## Oxygen-vacancy content fixed by trivalent dopants

A trivalent ion on a tetravalent cation site of $\mathrm{HfO_2}$ or $\mathrm{ZrO_2}$ carries one positive charge less than the ion it replaces. If oxygen vacancies supply the whole compensation, the dopant content determines the vacancy content. The derivation below obtains this relation per cation, converts it to the mole fraction of dopant oxide, and then finds the condition under which it survives exchange of oxygen with a gas.

### Premises and conventions

Let $A$ denote the host cation, Hf or Zr, and $M$ the dopant. The premises are:

1. The film is a single phase with two anion sites per cation site.
2. Every cation site is occupied, either by $A^{4+}$ or by $M^{3+}$. There are no interstitial ions.
3. Each anion site holds one $\mathrm{O^{2-}}$ ion or is vacant.
4. The film is electrically neutral in bulk.
5. There are no free or trapped electrons or holes, and no other charged impurities. This is the condition of full ionic compensation.

Three measures of composition are used:

- $x$ is the cation fraction of the dopant, $x=N_M/(N_A+N_M)$, where $N_A$ and $N_M$ are numbers of ions.
- $y$ is the mole fraction of $M_2\mathrm{O}_3$ in a mixture of $A\mathrm{O}_2$ and $M_2\mathrm{O}_3$ formula units.
- $v$ is the fraction of anion sites that are vacant.

The number of vacancies per cation is called $\delta$. Since there are two anion sites per cation,

$$
v=\frac{\delta}{2}.
$$

### Vacancy content from neutrality

Take an amount of film that contains one cation on average. It holds $1-x$ host ions, $x$ dopant ions and $2-\delta$ oxygen ions. In units of the elementary charge, neutrality requires

$$
4(1-x)+3x-2(2-\delta)=0 .
$$

The first two terms add to $4-x$, and the oxygen term is $-4+2\delta$. The sum is therefore $-x+2\delta$, which vanishes for one value of $\delta$:

$$
\delta=\frac{x}{2}.
$$

The composition and the vacant fraction follow:

$$
A_{1-x}M_x\mathrm{O}_{2-x/2},\qquad v=\frac{x}{4}.
$$

The two denominators refer to different counts. There is half a vacancy per dopant ion, so $\delta=x/2$ per cation. Division by the two anion sites per cation gives $v=x/4$.

### The incorporation reaction

The same result can be written with effective charges, measured relative to the perfect host crystal. In Kröger–Vink notation a prime is one negative effective charge, a dot is one positive effective charge, and a cross is zero effective charge.

The dopant has effective charge $3-4=-1$ and is written $M_A'$. A vacancy lacks an ion of charge $-2$, so its effective charge is $+2$ and it is written $V_\mathrm{O}^{\bullet\bullet}$. Let one formula unit of dopant oxide produce $a$ dopant ions, $b$ vacancies and $c$ occupied oxygen sites:

$$
M_2\mathrm{O}_3\longrightarrow a\,M_A'+b\,V_\mathrm{O}^{\bullet\bullet}+c\,\mathrm{O}_\mathrm{O}^{\times}.
$$

Three conditions fix the coefficients:

- Conservation of $M$ gives $a=2$.
- The site ratio gives $b+c=2a=4$.
- Neutrality gives $-a+2b=0$, hence $b=1$.

The site ratio then yields $c=3$, so that

$$
M_2\mathrm{O}_3\longrightarrow 2M_A'+V_\mathrm{O}^{\bullet\bullet}+3\mathrm{O}_\mathrm{O}^{\times}.
$$

Oxygen was not used to find the coefficients, yet it is conserved: three oxygen ions enter and three sites are filled. The reaction thus needs no oxygen from the gas and releases none.

### Conversion from mole fraction of dopant oxide

Now mix $1-y$ formula units of $A\mathrm{O}_2$ with $y$ formula units of $M_2\mathrm{O}_3$, without gain or loss of oxygen. The contents of the mixture are:

| Quantity | Count |
|---|---|
| Host cations | $1-y$ |
| Dopant cations | $2y$ |
| All cations | $(1-y)+2y=1+y$ |
| Oxygen ions | $2(1-y)+3y=2+y$ |
| Anion sites | $2(1+y)=2+2y$ |
| Vacant anion sites | $(2+2y)-(2+y)=y$ |

The ratio of dopant cations to all cations is

$$
x=\frac{2y}{1+y},
$$

and the ratio of vacant anion sites to all anion sites is

$$
v=\frac{y}{2(1+y)}.
$$

This count used the site ratio and the oxygen content of the two oxides. It agrees with the neutrality argument, because

$$
\frac{x}{4}=\frac14\,\frac{2y}{1+y}=\frac{y}{2(1+y)}.
$$

To invert the conversion, multiply $x=2y/(1+y)$ by $1+y$. This gives $x+xy=2y$, or $x=y(2-x)$, and hence

$$
y=\frac{x}{2-x}.
$$

For $0<y<1$ the ratio $x/y=2/(1+y)$ lies between 1 and 2. A mole fraction of $M_2\mathrm{O}_3$ inserted by mistake for the cation fraction therefore gives too small a vacancy content. If the dopant oxide is instead counted in units of $M\mathrm{O}_{3/2}$, each unit contains one cation, and its mole fraction equals $x$.

### Exchange of oxygen with a gas

Premise 5 excludes electrons. To see when the dopant still fixes the vacancy content, replace that premise by a model in which the film may lose oxygen and keep the electrons left behind. Let $n$ be the number of these electrons per cation, and let holes and other charged impurities remain absent. Neutrality in effective charges becomes

$$
2\delta=x+n,\qquad \delta=\frac{x+n}{2}.
$$

Oxygen leaves by the reaction

$$
\mathrm{O}_\mathrm{O}^{\times}\rightleftharpoons \tfrac12\mathrm{O_2(g)}+V_\mathrm{O}^{\bullet\bullet}+2e'.
$$

Assume equilibrium at a fixed temperature, an ideal gas, a constant activity of lattice oxygen, and activities of vacancies and electrons proportional to $\delta$ and $n$. With $P=p_{\mathrm{O_2}}/(1\ \mathrm{bar})$, the law of mass action reads

$$
\delta\,n^2P^{1/2}=K_R ,
$$

where the constant $K_R$ has no unit. Insertion of $\delta=(x+n)/2$ gives

$$
(x+n)n^2=g,\qquad g=\frac{2K_R}{P^{1/2}} .
$$

For $n>0$ the left side rises continuously from zero without bound, so there is exactly one positive solution $n$.

**A bound on the excess.** Let $x>0$. Since $x+n>x$, the equation implies $g>xn^2$, and therefore $n<\sqrt{g/x}$. The vacancy content exceeds its dopant-fixed value $x/2$ by the relative amount

$$
\frac{\delta-x/2}{x/2}=\frac{n}{x}<\sqrt{\frac{g}{x^3}} .
$$

To keep the relative excess below a chosen tolerance $\varepsilon$, it is sufficient that $g\le\varepsilon^2x^3$. Substitution of $g=2K_R/P^{1/2}$ turns this into a condition on the oxygen pressure:

$$
P\ge\frac{4K_R^2}{\varepsilon^4x^6}.
$$

**Dependence on pressure.** Take the logarithm of $(x+n)n^2=2K_RP^{-1/2}$ and differentiate at fixed $x$ and temperature:

$$
\left(\frac{1}{x+n}+\frac{2}{n}\right)dn=-\frac12\,d\ln P .
$$

The bracket equals $(2x+3n)/[n(x+n)]$. Also, $\delta=(x+n)/2$ gives $d\ln\delta=dn/(x+n)$. Elimination of $dn$ yields

$$
\frac{d\ln\delta}{d\ln P}=-\frac{n}{2(2x+3n)} .
$$

For $x=0$ the slope is $-1/6$, and the vacancy content follows the gas pressure. For $n/x\to0$ the slope tends to zero, and the vacancy content is set by the dopant. This is the sense in which the trivalent dopant fixes it.

### Density and coordination in the fluorite structure

Two further quantities follow if the phase is cubic fluorite with full ionic compensation. Its conventional cell has edge $a_0$ and contains four cation sites. With $x/2$ vacancies per cation, the number of vacancies per volume is

$$
N_V=\frac{4}{a_0^3}\,\frac{x}{2}=\frac{2x}{a_0^3}.
$$

The dopant density is $4x/a_0^3=2N_V$. The effective charge density of vacancies and dopants together is therefore $q(2N_V-2N_V)=0$, where $q$ is the elementary charge. A large vacancy density under full ionic compensation thus adds no net charge to the bulk of the film.

Each anion site in fluorite has four nearest cation sites. The $2-x/2$ oxygen ions per cation thus form $4(2-x/2)$ nearest-neighbour pairs with cations. The mean number of oxygen neighbours of a cation is

$$
\bar Z=4\left(2-\frac{x}{2}\right)=8-2x .
$$

The count does not depend on where the vacancies sit. It fixes the average over host and dopant cations, while their separate averages depend on the arrangement.

### Illustration: zirconium oxide with gadolinium

Consider a model film of $\mathrm{ZrO_2}$ in which Gd occupies 10 percent of the cation sites, with $\mathrm{Zr^{4+}}$ and $\mathrm{Gd^{3+}}$ as the ionic charges. The phase is taken as cubic fluorite with an assumed cell edge of 0.51 nm. Full ionic compensation gives:

| Quantity | Formula | Value |
|---|---|---|
| Oxygen ions per cation | $2-x/2$ | 1.95 |
| Vacant fraction of anion sites | $x/4$ | 2.50 percent |
| Mole fraction of $\mathrm{Gd_2O_3}$ | $x/(2-x)$ | 5.26 percent |
| Cations per vacancy | $2/x$ | 20 |
| Mean oxygen neighbours per cation | $8-2x$ | 7.8 |
| Vacancy density | $2x/a_0^3$ | 1.51 × 10²¹ cm$^{-3}$ |

The vacancy density rests on the assumed cell edge; the other entries do not. If the stated dopant percentage were instead the mole percentage of $\mathrm{Gd_2O_3}$, the cation fraction would be 18.2 percent and the vacant fraction 4.55 percent.

For the exchange of oxygen with a gas, take an assumed reduction constant $K_R=$ 5 × 10⁻¹⁰ and a reduced oxygen pressure $P=$ 0.01. The bound then limits the relative excess of vacancies to less than 0.316 percent. The solution of $(x+n)n^2=g$ gives an excess of 0.316 percent, which raises the vacant fraction from 2.500 percent to 2.508 percent. In this model the dopant fixes the vacancy content to within the stated bound.

With rising oxygen pressure, the vacant fraction of each doped film levels off near $x/4$, while that of the undoped film keeps falling with slope $-1/6$. The film with less dopant reaches its plateau only at higher pressure. The curves show $v=\delta/2$ from the solution of $(x+n)n^2=g$ against $P$, with the reduction constant held at $K_R=$ 5 × 10⁻¹⁰.

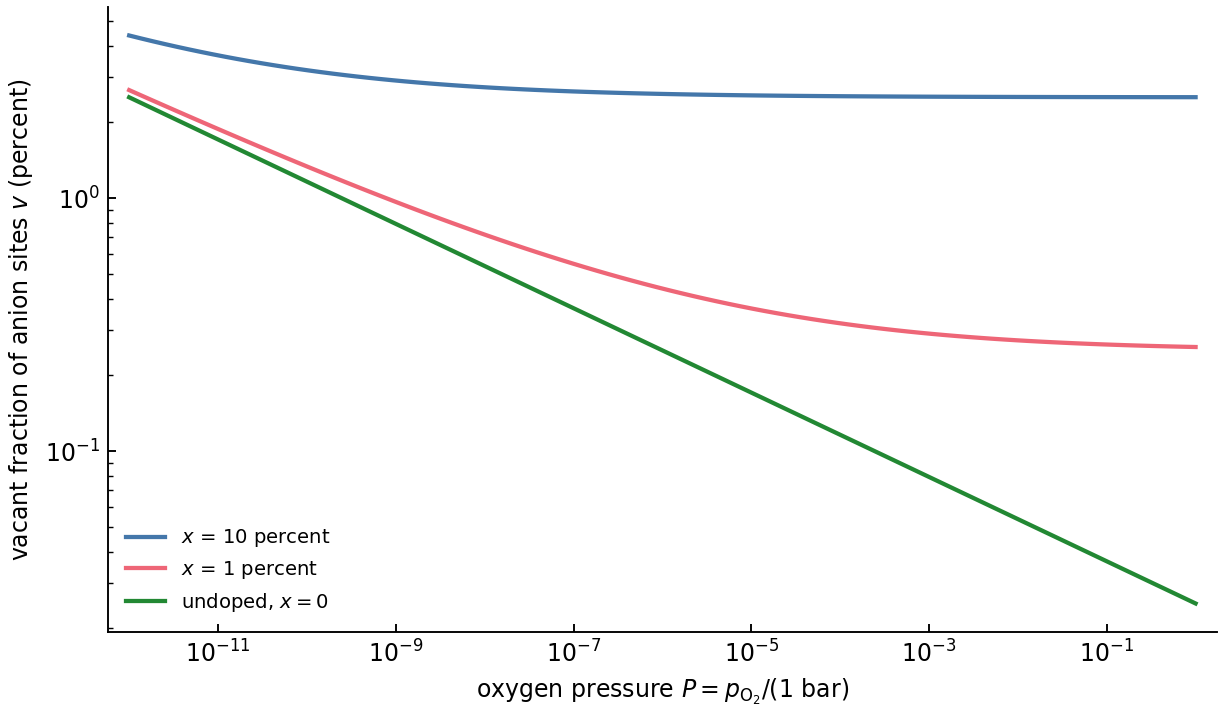

